Transient image growth from reticle heating

A reticle that absorbs part of the exposure light warms up and expands, and its image on the wafer grows with it. Take a plate of thickness d, density ρ, specific heat c and linear expansion coefficient α. From time t = 0 it absorbs a uniform mean flux q, and each of its two faces loses heat with coefficient h. If the plate has a single temperature through its thickness and expands freely, its temperature rise θ and the outward shift ΔX of the image edge are

θ(t) = θ∞ [1 − exp(−t/τ)],   θ∞ = q/(2h),   τ = ρcd/(2h),   (1)

ΔX(t) = α θ(t) X,   (2)

where X is the half-width of the field on the wafer. This page derives (1) and (2) from a model with one basis function. A second basis function then accounts for the heat entering on one face, and the full conduction problem gives bounds on the error of (2) at all times.

Premises and conventions

The coordinates x and y lie in the plate and are measured from its centre. The coordinate z runs across it from −d/2 to d/2, and ζ = 2z/d runs from −1 to 1. The plate is homogeneous and isotropic, with thermal conductivity k and constant material coefficients. The pattern is an absorbing film on the face z = d/2, with no thickness, heat capacity or stiffness of its own. The plate itself absorbs no light.

The flux covers the whole face and the rim is insulated, so the temperature rise T(z, t) above the surroundings does not depend on x or y. At t = 0 it is zero. Strains are small, the mount exerts no force, and the centre of the pattern stays on the optical axis. The lens has a fixed reduction ratio M and sends a pattern point at lateral position x to x/M, whatever its axial position. The wafer axes are oriented so that the image inversion introduces no sign.

The flux follows from the exposure conditions. Let D be the dose at the wafer under a clear part of the pattern, and η the fraction of the light incident on that part which reaches the wafer. Areas on the reticle are M² times those on the wafer, so one exposure brings the energy D/(ηM²) per unit reticle area. The film covers an evenly distributed fraction f of the face and absorbs a fraction A of the light that strikes it. With one exposure in each period tₑ, the time average is

q = f A D/(η M² tₑ).   (3)

The model applies this average as a constant flux.

Heat conduction with these premises reads

ρc ∂T/∂t = k ∂²T/∂z²,
k ∂T/∂z = q − hT at z = d/2,
k ∂T/∂z = hT at z = −d/2.   (4)

Multiply the first line by a function φ(z), integrate over the thickness by parts, and insert the two boundary conditions. With the subscripts + and − for values at z = d/2 and z = −d/2, this gives

ρc ∫ φ (∂T/∂t) dz = qφ₊ − h(φ₊T₊ + φ₋T₋) − k ∫ (dφ/dz)(∂T/∂z) dz.   (5)

A model with a few modes is defined by writing T as a sum of basis functions and imposing (5) with φ equal to each of them in turn (the Galerkin method).

The smallest model: one mode

Take the constant as the single basis function, so that T = θ(t) and φ = 1. The conduction term vanishes, and both faces are at θ. With the heat capacity per unit area C = ρcd, equation (5) becomes

C dθ/dt = q − 2hθ.   (6)

The right side vanishes at θ∞ = q/(2h). The difference θ∞ − θ decays at the rate 2h/C = 1/τ and starts from θ∞, which is (1). The factor 2 counts the cooled faces.

A free body at uniform temperature rise θ is without stress when every length has grown by the fraction αθ. The edge of the pattern lies at x = MX and therefore moves by αθMX. The lens divides this displacement by M, which gives (2). The reduction ratio cancels from the geometry and enters the shift through the flux (3).

The shift saturates at ΔX∞ = αXq/(2h). Its initial rate is ΔX∞/τ = αXq/C, which does not contain h, because a plate at ambient temperature loses no heat. A tolerance b smaller than ΔX∞ is reached at the time

t_b = −τ ln(1 − b/ΔX∞).   (7)

Numbers for a high-dose i-line exposure

The given conditions are a dose D = 500 mJ/cm², a period tₑ = 1.5 s, a reduction ratio M = 4 and a half-field X = 13 mm. For the mask and optics at the i-line we assume f = 0.8, A = 0.5 and η = 0.5.

The plate is a model glass with the assumed parameters d = 6 mm, ρ = 2200 kg/m³, c = 750 J/(kg K), k = 1.4 W/(m K) and α = 5 × 10⁻⁷ K⁻¹. The cooling coefficient is assumed to be h = 10 W/(m² K). All results below belong to this model plate.

Equation (3) gives q = 167 W/m², and the heat capacity is C = 9900 J/(m² K). Hence θ∞ = 8.33 K and τ = 495 s. The final strain is αθ∞ = 4.17 × 10⁻⁶, and the image edge ends at ΔX∞ = 54.2 nm after starting at a rate of 0.109 nm/s.

A tolerance b = 10 nm is used up after 101 s. Doubling h halves both ΔX∞ and τ and leaves the initial rate unchanged, so (7) then gives 114 s. Halving the final shift thus lengthens the time within this tolerance by less than a fifth.

Two modes: heating from one side

The constant cannot distinguish the patterned face from the back. Add ζ as a second basis function:

T = θ(t) + δ(t) ζ.

The patterned face is now at θ + δ, the back at θ − δ, and θ is the mean over the thickness. The integrals needed in (5) are ∫ ζ dz = 0, ∫ ζ² dz = d/3 and ∫ (dζ/dz)² dz = 4/d. The choices φ = 1 and φ = ζ give

C dθ/dt = q − 2hθ,
(C/3) dδ/dt = q − (2h + 4k/d) δ.   (8)

The two equations are uncoupled. The first is (6) again, because the extra loss hδ from the warm face is balanced by the smaller loss from the cool face. In this model the mean temperature obeys (1) for any conductivity.

Define the Biot number with the half-thickness, B = hd/(2k), so that 4k/d = 2h/B. The second equation then has the solution

δ(t) = δ∞ [1 − exp(−t/τ′)],   δ∞ = θ∞ B/(1 + B),   τ′ = τB/[3(1 + B)].   (9)

The expansion also has a closed form. With the gradient g = 2δ/d, consider the displacement field

u_x = α(θ + gz) x,
u_y = α(θ + gz) y,
u_z = α[θz + g(z² − x² − y²)/2].

Each of its three normal strains equals α(θ + gz) = αT. Its shear strains vanish, since ∂u_x/∂z = αgx cancels ∂u_z/∂x = −αgx, and likewise for y. The strain is therefore the free thermal strain everywhere, the stress is zero, and the field solves the elastic problem of the free plate. The term in x² + y² is a bow, which by the premise on the lens does not move the image sideways.

The midplane expands by αθ, but the pattern lies at z = d/2 and expands by α(θ + δ). The edge shift of the two-mode model is

ΔX₂ = α(θ + δ) X.   (10)

For the model plate B = 0.0214, δ∞ = 0.175 K and τ′ = 3.46 s. On that short time scale the second mode adds 1.14 nm to the shift.

The full slab

In terms of ζ, the conduction equation (4) is Bτ ∂T/∂t = ∂²T/∂ζ². Split T into a part even in ζ and a part odd in ζ. Adding and subtracting the two boundary conditions shows that each part separately satisfies

∂T/∂ζ = B(θ∞ − T) at ζ = 1.

The steady even part is θ∞ and the steady odd part is δ∞ζ. The two-mode model therefore has the same steady state as the full slab.

Departures from the steady state decay in the modes cos(λₙζ) and sin(μₙζ). The boundary condition makes λₙ and μₙ the positive roots, numbered in ascending order from n = 1, of

λ tan λ = B,   μ cot μ = −B.

The time constants are τₙ = τB/λₙ² for the even modes and τ′ₙ = τB/μₙ² for the odd ones. By the Sturm–Liouville theorem the modes are orthogonal and complete.

The slab quantities that correspond to θ and δ are θₛ = (1/2) ∫ T dζ and δₛ = (3/2) ∫ ζT dζ, with both integrals from −1 to 1. Expand the initial departures −θ∞ and −δ∞ζ in the modes, let each term decay, and take these two moments:

θₛ = θ∞ [1 − Σ wₙ exp(−t/τₙ)],
δₛ = δ∞ [1 − Σ vₙ exp(−t/τ′ₙ)].   (11)

With integrals from 0 to 1, and with the root conditions used to remove the sines and cosines, the weights are

wₙ = [∫ cos(λₙζ) dζ]² / ∫ cos²(λₙζ) dζ = 2B²/[λₙ²(λₙ² + B² + B)],
vₙ = 3[∫ ζ sin(μₙζ) dζ]² / ∫ sin²(μₙζ) dζ = 6(1 + B)²/[μₙ²(μₙ² + B² + B)].

All weights are positive. Each set sums to 1, because θₛ and δₛ start from zero.

For the curved temperature profiles of the slab we take the premises of thin-plate theory away from the rim: there is no normal stress across the plate, and the in-plane strain ε is the same in x and y and linear in ζ. The in-plane stress is then proportional to ε − αT. A free plate carries no net force and no net moment, so ∫ (ε − αT) dζ and ∫ ζ(ε − αT) dζ both vanish over the thickness. These two conditions fix ε = α(θₛ + δₛζ), and the image edge moves by

ΔXₛ = α(θₛ + δₛ) X.   (12)

For the model plate the slowest even mode has the weight w₁ = 0.999990 and the time constant τ₁ = 498.5 s, against τ = 495.0 s. The slowest odd mode has v₁ = 0.985 and τ′₁ = 4.23 s, against τ′ = 3.46 s. The table compares (2), (10) and (12), with three terms kept in each series of (11).

t (s) | θ (K) | one mode ΔX (nm) | two modes ΔX₂ (nm) | slab ΔXₛ (nm)
10 | 0.167 | 1.08 | 2.16 | 2.11
60 | 0.951 | 6.18 | 7.32 | 7.28
300 | 3.788 | 24.62 | 25.76 | 25.63
900 | 6.981 | 45.37 | 46.51 | 46.40
3000 | 8.314 | 54.04 | 55.18 | 55.17

The largest difference between the two-mode model and the slab at these times is 0.13 nm. The slab reaches the tolerance b after 89.1 s, earlier than the 101 s of the one-mode model.

Comparison with the general statement

At t = 0 the faces are at ambient temperature, so (5) with φ = 1 gives dθₛ/dt = q/C. By (11) this means Σ wₙ/τₙ = 1/τ: the weighted mean of the slab's even decay rates is the one-mode rate. The exponential is a convex function of the rate, and τ₁ is the longest of the time constants τₙ. Jensen's inequality and a term-by-term comparison then give

exp(−t/τ) ≤ Σ wₙ exp(−t/τₙ) ≤ exp(−t/τ₁).

The mean temperature of the slab thus lags behind (1) by at most θ∞[exp(−t/τ₁) − exp(−t/τ)]. The derivative of exp(−t/τ) with respect to ln τ is (t/τ) exp(−t/τ), which never exceeds 1/e. The lag is therefore at most θ∞ ln(τ₁/τ)/e.

The positive weights vₙ place δₛ between 0 and δ∞. Combining the two results with (12), we have at every time

−ln(τ₁/τ)/e ≤ (ΔXₛ − ΔX)/ΔX∞ ≤ B/(1 + B).   (13)

The root condition gives τ₁/τ = (tan λ₁)/λ₁, which is 1 + B/3 to first order in B. Both bounds in (13) therefore vanish as B → 0, and (1) and (2) are the limit of the full slab at small Biot number, uniformly in time. The upper bound is approached as t → ∞.

The bounds are fractions of the final shift, and they do not limit the relative error at early times. Equation (5) with φ = ζ gives dδₛ/dt = 3q/C at t = 0. For any finite conductivity the patterned face therefore starts to expand 4 times as fast as (2) states, and the two-mode model (8) has this same initial rate.

The two-mode and slab shifts run close together and start well above the one-mode shift, but their lead stops growing after a few times τ′ = 3.46 s and is a small part of the total by τ = 495 s. The curves show (2), (10) and (12) on logarithmic axes for the model plate, with q = 167 W/m², B = 0.0214 and three terms in each series of (11). The horizontal line marks the tolerance b = 10 nm.

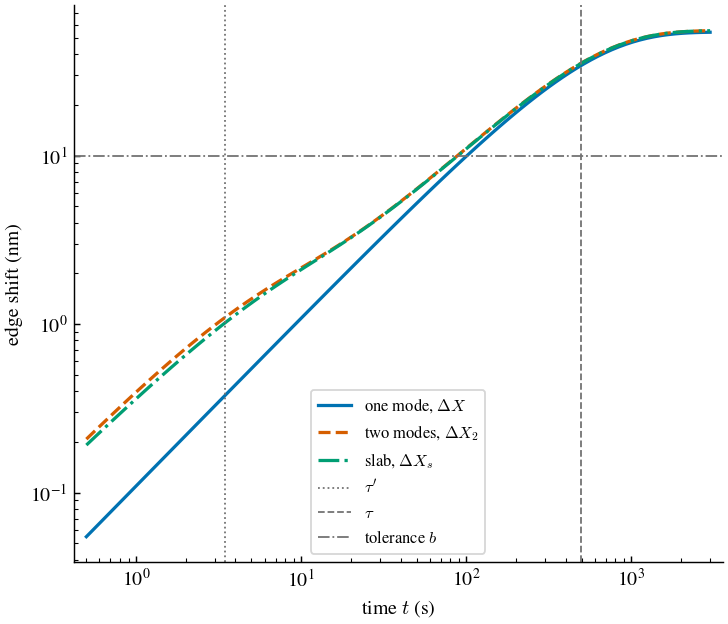

In all three models the shift is proportional to the distance from the field centre, so it is a pure change of magnification. Scaling the image by 1/[1 + αθ(t)], with θ from (1), cancels it across the whole field in the one-mode model. Applied to the full slab, the same correction leaves the edge error ΔXₛ − ΔX, to first order in the strain. For the model plate, (13) confines this error to at most 0.142 nm inward and 1.14 nm outward, against an uncorrected final shift of 55.3 nm.